## The Stoney modulus of cubic (001) and (111) wafers

A film whose stress-free size differs from that of its substrate loads the substrate with a force and a bending moment. We derive the resulting curvature for a substrate cut from a cubic crystal. The derivation shows that (001) and (111) wafers bend spherically, and it identifies the elastic constant that enters Stoney's formula for each.

### Premises and conventions

The substrate is a homogeneous disk of radius $a$ and uniform thickness $h_s$, flat when free of stress. Two Cartesian frames are used. The crystal frame has axes 1, 2, 3 along the cube edges. The wafer frame $x,y,z$ has its origin at the centre of the substrate and its $z$ axis along the unit normal $\mathbf n$, which points from the substrate into the film. The substrate occupies $-h_s/2\le z\le h_s/2$, and a film of uniform thickness $h_f$ occupies $h_s/2\le z\le h_s/2+h_f$.

The displacements along $x,y,z$ are $u,v,w$. Displacements and strains are measured from the stress-free state of the substrate at the temperature considered. Tensile stress is positive. The premises are the following.

1. Both layers are linearly elastic, with positive-definite elastic energy. The kinematics is linear: terms quadratic in the displacement gradient, among them the square of the slope of the wafer, are dropped, and equilibrium is written on the undeformed body.
2. The film is homogeneous, elastically isotropic and perfectly bonded. It has a uniform equibiaxial mismatch strain $\varepsilon_m$, defined as the elastic strain that it would carry in every in-plane direction if the substrate did not deform.
3. The temperature is uniform. There are no body forces and no loads from a support, and the two outer faces are free of traction.
4. The wafer is thin, $h_s+h_f\ll a$, and the condition of a free rim is imposed on the resultants: the force and the moment per unit length of rim vanish. We adopt Saint-Venant's principle, so that the solution describes the interior, at distances from the rim large compared with the total thickness.

Let $\mathbf t$ be a unit vector in the plane of the wafer and $\xi$ the coordinate along it. The curvature in that direction is defined as

$$\kappa_t=\frac{\partial^2 w}{\partial \xi^2}.$$

It is positive when the film side is concave. The bending is called spherical when $\kappa_t$ has the same value at every point and for every $\mathbf t$.

We shall construct a solution in which the stress at each height is equibiaxial. The first task is therefore to find the strain that such a stress produces in a cubic crystal.

### Hooke's law for a cubic crystal

We use the Voigt compliances $s_{11},s_{12},s_{44}$, with $s_{44}$ referred to the engineering shear strain, which is twice the tensor component. In the crystal frame,

$$\varepsilon_{11}=s_{11}\sigma_{11}+s_{12}(\sigma_{22}+\sigma_{33}),\qquad 2\varepsilon_{23}=s_{44}\sigma_{23},\tag{1}$$

and the other four relations follow by cyclic permutation of the indices of stress and strain. The inverse relations define the stiffnesses:

$$\sigma_{11}=C_{11}\varepsilon_{11}+C_{12}(\varepsilon_{22}+\varepsilon_{33}),\qquad \sigma_{23}=2C_{44}\varepsilon_{23}.$$

The two sets of constants are connected by three loadings, in each of which the strain is proportional to the stress. These are a hydrostatic stress, a stress with $\sigma_{11}=-\sigma_{22}$ and no other component, and a shear stress $\sigma_{23}$. Comparing the two forms of the law for each loading in turn gives

$$s_{11}+2s_{12}=\frac{1}{C_{11}+2C_{12}},\qquad s_{11}-s_{12}=\frac{1}{C_{11}-C_{12}},\qquad s_{44}=\frac{1}{C_{44}}.\tag{2}$$

Each of these loadings stores positive energy by premise 1, so all three quantities are positive.

To treat a wafer of any orientation, we collect the six relations (1) into one tensor equation:

$$\boldsymbol\varepsilon=s_{12}(\operatorname{tr}\boldsymbol\sigma)\,\mathbf I+\tfrac12 s_{44}\,\boldsymbol\sigma+S\,\mathbf D(\boldsymbol\sigma),\qquad S=s_{11}-s_{12}-\tfrac12 s_{44}.\tag{3}$$

Here $\mathbf I$ is the unit tensor, and $\mathbf D(\boldsymbol\sigma)$ is the tensor whose matrix in the crystal frame is $\operatorname{diag}(\sigma_{11},\sigma_{22},\sigma_{33})$. In the 11 component of (3), the coefficient of $\sigma_{11}$ is $s_{12}+\tfrac12s_{44}+S=s_{11}$, and that of $\sigma_{22}$ and $\sigma_{33}$ is $s_{12}$. The 23 component is $\tfrac12s_{44}\sigma_{23}$. Equation (3) thus reproduces (1).

The first two terms of (3) have the same form in every frame, so the anisotropy resides in the term proportional to $S$. An isotropic solid with Young's modulus $E$ and Poisson's ratio $\nu$ is the special case

$$s_{11}=\frac1E,\qquad s_{12}=-\frac{\nu}{E},\qquad s_{44}=\frac{2(1+\nu)}{E},\qquad S=0.\tag{4}$$

### Strain under an equibiaxial stress

An equibiaxial stress $\sigma$ in the plane of the wafer has $\sigma_{xx}=\sigma_{yy}=\sigma$ and no other component in the wafer frame. Independently of the frame, it is

$$\boldsymbol\sigma=\sigma\,\mathbf P,\qquad \mathbf P=\mathbf I-\mathbf n\mathbf n^{\mathsf T},$$

where $\mathbf P$ projects onto that plane. Its trace is $2\sigma$. Its diagonal components in the crystal frame are $\sigma(1-n_i^2)$, where $n_i$ are the direction cosines of the normal. With $\mathbf N=\operatorname{diag}(n_1^2,n_2^2,n_3^2)$ in the crystal frame, equation (3) becomes

$$\boldsymbol\varepsilon=\sigma\left[2s_{12}\,\mathbf I+\tfrac12s_{44}\,\mathbf P+S\,(\mathbf I-\mathbf N)\right].\tag{5}$$

The normal strain along an in-plane direction is $\varepsilon_{tt}=\mathbf t^{\mathsf T}\boldsymbol\varepsilon\,\mathbf t$. Since $\mathbf P\mathbf t=\mathbf t$ and $2s_{12}+\tfrac12s_{44}+S=s_{11}+s_{12}$, it equals

$$\varepsilon_{tt}=\sigma\left[s_{11}+s_{12}-S\sum_{i=1}^{3}n_i^2t_i^2\right].\tag{6}$$

The sum contains the whole dependence on the cut of the wafer and on the direction within it. We now evaluate the full tensor (5) for the two cuts of interest, because the construction of the displacement will also need the shear strains.

**The (001) wafer.** Here $\mathbf n=(0,0,1)$, so $\mathbf N=\mathbf n\mathbf n^{\mathsf T}$ and $\mathbf I-\mathbf N=\mathbf P$. Writing $\mathbf I=\mathbf P+\mathbf n\mathbf n^{\mathsf T}$ in the first term of (5), we obtain

$$\boldsymbol\varepsilon=\sigma\left[(s_{11}+s_{12})\,\mathbf P+2s_{12}\,\mathbf n\mathbf n^{\mathsf T}\right].\tag{7}$$

**The (111) wafer.** Here $\mathbf n=(1,1,1)/\sqrt3$, so $\mathbf N=\tfrac13\mathbf I$, and (5) reads

$$\boldsymbol\varepsilon=\sigma\left[\left(2s_{12}+\tfrac23S\right)\mathbf I+\tfrac12s_{44}\,\mathbf P\right].$$

We split $\mathbf I$ in the same way and insert the definition of $S$. The coefficient of $\mathbf n\mathbf n^{\mathsf T}$ is

$$2s_{12}+\tfrac23\left(s_{11}-s_{12}-\tfrac12s_{44}\right)=\frac{2s_{11}+4s_{12}-s_{44}}{3},$$

and the coefficient of $\mathbf P$ exceeds this by $\tfrac12s_{44}$. Hence

$$\boldsymbol\varepsilon=\sigma\left[\frac{4s_{11}+8s_{12}+s_{44}}{6}\,\mathbf P+\frac{2s_{11}+4s_{12}-s_{44}}{3}\,\mathbf n\mathbf n^{\mathsf T}\right].\tag{8}$$

In the wafer frame $\mathbf P=\operatorname{diag}(1,1,0)$ and $\mathbf n\mathbf n^{\mathsf T}=\operatorname{diag}(0,0,1)$, however the $x$ and $y$ axes are turned about the normal. Equations (7) and (8) therefore state that in both cuts an equibiaxial stress produces equal in-plane strains, $\varepsilon_{xx}=\varepsilon_{yy}=e$, a strain $\varepsilon_{zz}$ along the normal, and no shear strain. The ratio $M_s=\sigma/e$ is the biaxial modulus of the substrate. Its values for the two cuts are

$$M_{001}=\frac{1}{s_{11}+s_{12}},\qquad M_{111}=\frac{6}{4s_{11}+8s_{12}+s_{44}}.\tag{9}$$

The isotropic film obeys (5) with the constants (4). Its elastic strain under an equibiaxial stress has the same form, with the biaxial modulus $M_f=E_f/(1-\nu_f)$, where $E_f$ and $\nu_f$ are the film's Young's modulus and Poisson's ratio.

### Equilibrium and compatibility

For a (001) or (111) substrate we take, in both layers, the trial stress

$$\boldsymbol\sigma=\sigma(z)\,\mathbf P.$$

Its divergence vanishes, because the in-plane components do not depend on $x$ or $y$ and the components $\sigma_{xz},\sigma_{yz},\sigma_{zz}$ are zero. For the latter reason it also exerts no traction on any plane of constant $z$. The outer faces are thus free, and the traction is continuous across the interface, whatever the function $\sigma(z)$ may be.

The corresponding total strain is diagonal in the wafer frame and is a function of $z$, with $\varepsilon_{xx}=\varepsilon_{yy}=e(z)$. In the substrate the in-plane elastic strain is $e$. In the film it is $e+\varepsilon_m$, by the definition of the mismatch strain.

This strain must derive from a continuous displacement. Let $u_t$ be the displacement along $\mathbf t$, so that $\varepsilon_{tt}=\partial u_t/\partial\xi$ and $2\varepsilon_{tz}=\partial u_t/\partial z+\partial w/\partial\xi$. Differentiating the second relation with respect to $\xi$ and using the first gives

$$\kappa_t=2\frac{\partial\varepsilon_{tz}}{\partial\xi}-\frac{\partial\varepsilon_{tt}}{\partial z}.\tag{10}$$

For the present strain this reduces to $\kappa_t=-de/dz$, which does not depend on $\mathbf t$. Moreover,

$$\frac{\partial\kappa_t}{\partial z}=\frac{\partial^2\varepsilon_{zz}}{\partial\xi^2}=0,$$

so $e(z)$ is linear within each layer. At the bonded interface the displacements of the two layers agree at every point, and so do their derivatives along the interface. Continuity of $\partial u_t/\partial\xi$ makes $e$ continuous, and continuity of $\partial^2w/\partial\xi^2$ makes $de/dz$ continuous. One linear function therefore holds through both layers:

$$e(z)=\varepsilon_0-\kappa z.\tag{11}$$

The constant $\varepsilon_0$ is the in-plane strain at the mid-plane of the substrate, and $\kappa$ is the common value of $\kappa_t$.

Condition (11) is also sufficient, as we see by writing down the displacement:

$$u=(\varepsilon_0-\kappa z)\,x,\qquad v=(\varepsilon_0-\kappa z)\,y,\qquad w=\tfrac12\kappa\,(x^2+y^2)+\int_0^z\varepsilon_{zz}(z')\,dz'.\tag{12}$$

This field is continuous and returns the three required normal strains. Its shear strains vanish: $2\varepsilon_{xz}=-\kappa x+\kappa x=0$, likewise $\varepsilon_{yz}=0$, and $\varepsilon_{xy}=0$ because $u$ does not depend on $y$ nor $v$ on $x$. Each plane of constant $z$ takes the shape $\tfrac12\kappa(x^2+y^2)$ plus a constant. To the order retained in premise 1, this is a spherical cap of radius $1/|\kappa|$.

The stress in the two layers is now

$$\sigma(z)=\begin{cases}M_s(\varepsilon_0-\kappa z)&\text{in the substrate,}\\ M_f(\varepsilon_m+\varepsilon_0-\kappa z)&\text{in the film.}\end{cases}\tag{13}$$

### Force and moment balance

The two constants $\varepsilon_0$ and $\kappa$ follow from premise 4. On the rim the trial stress exerts a traction $\sigma(z)$ along the outward normal, the same all round the circumference. Its resultant force and its moment about the mid-plane of the substrate must vanish:

$$\int\sigma(z)\,dz=0,\qquad \int z\,\sigma(z)\,dz=0,\tag{14}$$

where both integrals run through substrate and film.

The mid-plane of the film lies at $z=d=(h_s+h_f)/2$. Since the stress is linear in $z$, the mean film stress is its value there,

$$\sigma_f=M_f(\varepsilon_m+\varepsilon_0-\kappa d),\tag{15}$$

and the stress in the film can be written as $\sigma_f-M_f\kappa(z-d)$. We denote the film force per unit length by $f=\sigma_fh_f$.

In the force integral the substrate contributes $M_s\varepsilon_0h_s$, its term odd in $z$ integrating to zero, and the film contributes $f$. In the moment integral the substrate contributes $-M_s\kappa h_s^3/12$. The film contributes $fd$ from its mean stress and $-M_f\kappa h_f^3/12$ from the part that varies about its own mid-plane. Conditions (14) become

$$M_sh_s\varepsilon_0+f=0,\qquad fd-\frac{\kappa}{12}\left(M_sh_s^3+M_fh_f^3\right)=0.$$

With the ratios $\eta=h_f/h_s$ and $m=M_f/M_s$, their solution is

$$\varepsilon_0=-\frac{f}{M_sh_s},\qquad \kappa=\frac{6f}{M_sh_s^2}\,\frac{1+\eta}{1+m\eta^3}.\tag{16}$$

To express the result through the mismatch strain, we insert (16) into (15). Using $f/(M_sh_s)=m\eta\,\sigma_f/M_f$ and $d=h_s(1+\eta)/2$, we find

$$M_f\varepsilon_m=\sigma_f\left[1+m\eta+\frac{3m\eta(1+\eta)^2}{1+m\eta^3}\right].$$

Over the common denominator $1+m\eta^3$, the bracket has the numerator

$$\Delta=1+4m\eta+6m\eta^2+4m\eta^3+m^2\eta^4.$$

It follows that

$$\sigma_f=M_f\varepsilon_m\,\frac{1+m\eta^3}{\Delta},\qquad \kappa=\frac{6M_f\varepsilon_mh_f}{M_sh_s^2}\,\frac{1+\eta}{\Delta}.\tag{17}$$

The field so constructed satisfies Hooke's law, equilibrium, compatibility and the conditions on the faces and the interface. By Kirchhoff's uniqueness theorem, which holds for linear elasticity with positive-definite energy, it is the solution for its own rim tractions, up to a rigid motion. Those tractions have no resultant force or moment per unit length, so premise 4 makes it the solution for the interior of the free wafer. This justifies the trial stress and establishes that (001) and (111) wafers bend spherically.

### The thin-film limit

We now add a fifth premise: the film is thin and carries a small share of the stretching stiffness, $\eta\ll1$ and $m\eta\ll1$. The last factor in the curvature (17) has the expansion, at fixed $m$,

$$\frac{1+\eta}{\Delta}=1+(1-4m)\,\eta+O(\eta^2).\tag{18}$$

At leading order, (17) gives $\sigma_f=M_f\varepsilon_m$, and (16) gives Stoney's formula

$$\sigma_fh_f=\frac{M_sh_s^2\,\kappa}{6}.\tag{19}$$

A tensile film thus makes the film side concave, and a compressive film makes it convex. The elastic constants of the film do not appear in (19). Inserting the moduli (9), we arrive at the result for the two cuts:

$$\boxed{\;\sigma_fh_f=\frac{1}{s_{11}+s_{12}}\,\frac{h_s^2\,\kappa}{6}\quad\text{for (001)},\qquad \sigma_fh_f=\frac{6}{4s_{11}+8s_{12}+s_{44}}\,\frac{h_s^2\,\kappa}{6}\quad\text{for (111)}.\;}\tag{20}$$

For an isotropic substrate with constants $E_s$ and $\nu_s$, equation (4) gives $s_{11}+s_{12}=(1-\nu_s)/E_s$ and $4s_{11}+8s_{12}+s_{44}=6(1-\nu_s)/E_s$. Both moduli then reduce to $E_s/(1-\nu_s)$. The passage from an isotropic to a cubic wafer consists in replacing this quantity by $M_{001}$ or $M_{111}$, and (20) holds under the five premises stated.

In the same limit, (13) and (16) give the stress in the substrate:

$$\sigma(z)=-\frac{f}{h_s}\left(1+\frac{6z}{h_s}\right).\tag{21}$$

It equals $-4f/h_s$ at the interface and $2f/h_s$ at the back face. It vanishes at $z=-h_s/6$, two thirds of the substrate thickness below the interface, for either cut.

### The moduli in terms of stiffnesses

The compliance combinations in (9) can be regrouped into those of (2):

$$\frac{1}{M_{001}}=\tfrac23(s_{11}+2s_{12})+\tfrac13(s_{11}-s_{12}),\qquad \frac{1}{M_{111}}=\tfrac23(s_{11}+2s_{12})+\tfrac16s_{44}.\tag{22}$$

Every term is positive, so both moduli are positive. The common first term is the response to the hydrostatic part $\tfrac23\sigma\mathbf I$ of the stress. The second term is the response to the remainder, $\sigma(\tfrac13\mathbf I-\mathbf n\mathbf n^{\mathsf T})$. In the crystal frame this remainder is diagonal for (001), where it engages $s_{11}-s_{12}$, and has a vanishing diagonal for (111), where it engages $s_{44}$. Substituting (2) and inverting gives

$$M_{001}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},\qquad M_{111}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}.\tag{23}$$

The difference of the two expressions (22) is

$$\frac{1}{M_{001}}-\frac{1}{M_{111}}=\frac S3=\frac13\left(\frac{1}{C_{11}-C_{12}}-\frac{1}{2C_{44}}\right).\tag{24}$$

When $2C_{44}>C_{11}-C_{12}$, the (111) wafer therefore has the larger modulus and bends less than a (001) wafer of equal thickness under the same film force.

### The role of the orientation

Spherical bending depends on the cut as well as on the equibiaxial character of the load. To show this, let the film be represented by an equibiaxial force $f$ per unit length acting at $z=h_s/2$ on a wafer of any orientation. The stress (21) contains no elastic constant, and it balances this force and its moment. Through (5) it produces a strain linear in $z$, which is compatible because every term of the compatibility equations is a second derivative of the strain. Equations (6), (10) and (21) then give

$$\kappa_t=\frac{6f}{h_s^2}\left[s_{11}+s_{12}-S\sum_{i=1}^3n_i^2t_i^2\right].\tag{25}$$

The sum is 0 for (001) and $\tfrac13$ for (111), whatever the direction $\mathbf t$, and (20) is recovered. For a (110) wafer, $\mathbf n=(1,1,0)/\sqrt2$, and the in-plane direction at an angle $\psi$ from [001] is $\mathbf t=(\sin\psi/\sqrt2,\,-\sin\psi/\sqrt2,\,\cos\psi)$. The sum is then $\tfrac12\sin^2\psi$. For $S\ne0$ the curvature of that wafer varies with direction, and no single modulus describes it.

### Illustration: an oxide film on a germanium (001) wafer

Consider a germanium (001) wafer of thickness 0.5 mm and radius 50 mm, carrying an oxide film 200 nm thick, at a temperature $T$ of 293 K. For germanium we use the compiled stiffnesses $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa (Råsander 2015), which we take to apply at $T$. The compiled linear expansion coefficient at this temperature is $\alpha_s$ = 5.7 ppm/K (Kaye and Laby Online).

Equations (2), (3) and (9) give the following constants.

| Quantity | Value | Unit |
|---|---|---|
| $s_{11}$ | 0.00971 | 1/GPa |
| $s_{12}$ | −0.00263 | 1/GPa |
| $s_{44}$ | 0.0149 | 1/GPa |
| $S$ | 0.00488 | 1/GPa |
| $M_{001}$ | 141 | GPa |
| $M_{111}$ | 183 | GPa |

The oxide is a model film with an assumed biaxial modulus $M_f$ of 80 GPa and an assumed expansion coefficient $\alpha_f$ of 0.5 ppm/K. It is assumed to be free of stress at a temperature $T_0$ of 600 K, and both expansion coefficients are assumed constant between $T_0$ and $T$. The stresses and curvatures that follow belong to this model.

The thermal expansion of a cubic crystal is isotropic, so the thermal mismatch is equibiaxial, as premise 2 requires. Between $T_0$ and $T$ the stress-free lengths of substrate and film change by the fractions $\alpha_s(T-T_0)$ and $\alpha_f(T-T_0)$. The elastic strain needed to fit the film to the undeformed substrate is their difference,

$$\varepsilon_m=(\alpha_s-\alpha_f)(T-T_0),$$

which amounts to −0.160 %. The film is in compression, with $\sigma_f=M_f\varepsilon_m$ = −128 MPa and a force per unit length $f$ = −25.5 N/m.

The (001) form of (20) gives a curvature $\kappa$ = −0.00434 m$^{-1}$, or a radius of curvature of 230 m, the same in every direction of the surface. The film side is convex. Continued to the rim, the shape (12) puts the centre of the wafer $\tfrac12|\kappa|a^2$ = 5.42 µm above the edge. By (21), the germanium carries a tensile stress of 0.204 MPa at the interface and a compressive stress of magnitude 0.102 MPa at the back face.

The premises can be checked against these values. The ratio $(h_s+h_f)/a$ of premise 4 is 0.010. The thickness ratio is $\eta$ = 4.0 × 10⁻⁴ and the modulus ratio is $m$ = 0.566, so that the finite-thickness curvature (17) is smaller in magnitude than the Stoney value by 0.051 %. The slope term dropped in premise 1 is largest at the rim, where it equals $\tfrac12\kappa^2a^2$. Its ratio to the retained substrate strain at the interface, of magnitude $\tfrac23|\kappa|h_s$, is $3|\kappa|a^2/(4h_s)$ = 0.016.

Since $S$ is positive for germanium, (24) makes the (111) cut the stiffer one, with $M_{111}/M_{001}$ = 1.30. The same film on a (111) wafer of the same thickness would produce a curvature of −0.00334 m$^{-1}$. Conversely, reading the curvature of the (001) wafer with the (111) modulus would overstate the magnitude of the film stress by 30 %.

Two horizontal lines mark the spherical bending of the (001) and (111) wafers when $|\kappa_t|$ from (25) is plotted against the in-plane angle $\psi$, for germanium with $h_s$ = 0.5 mm and $f$ = −25.5 N/m. The curve for a (110) wafer, by contrast, touches the (001) line along [001], where $\psi=0$, crosses the (111) line at $\psi$ = 54.7°, and falls to 0.00284 m$^{-1}$ along $[1\bar{1}0]$. For the first two cuts, $\psi$ may be measured from any direction in the surface.

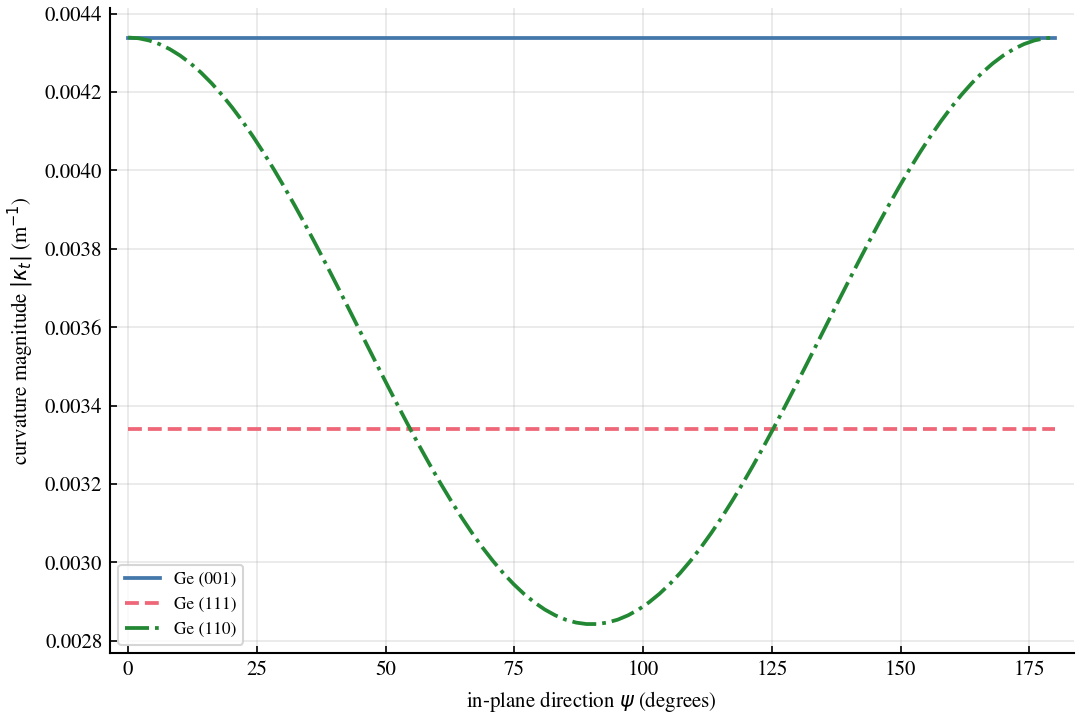

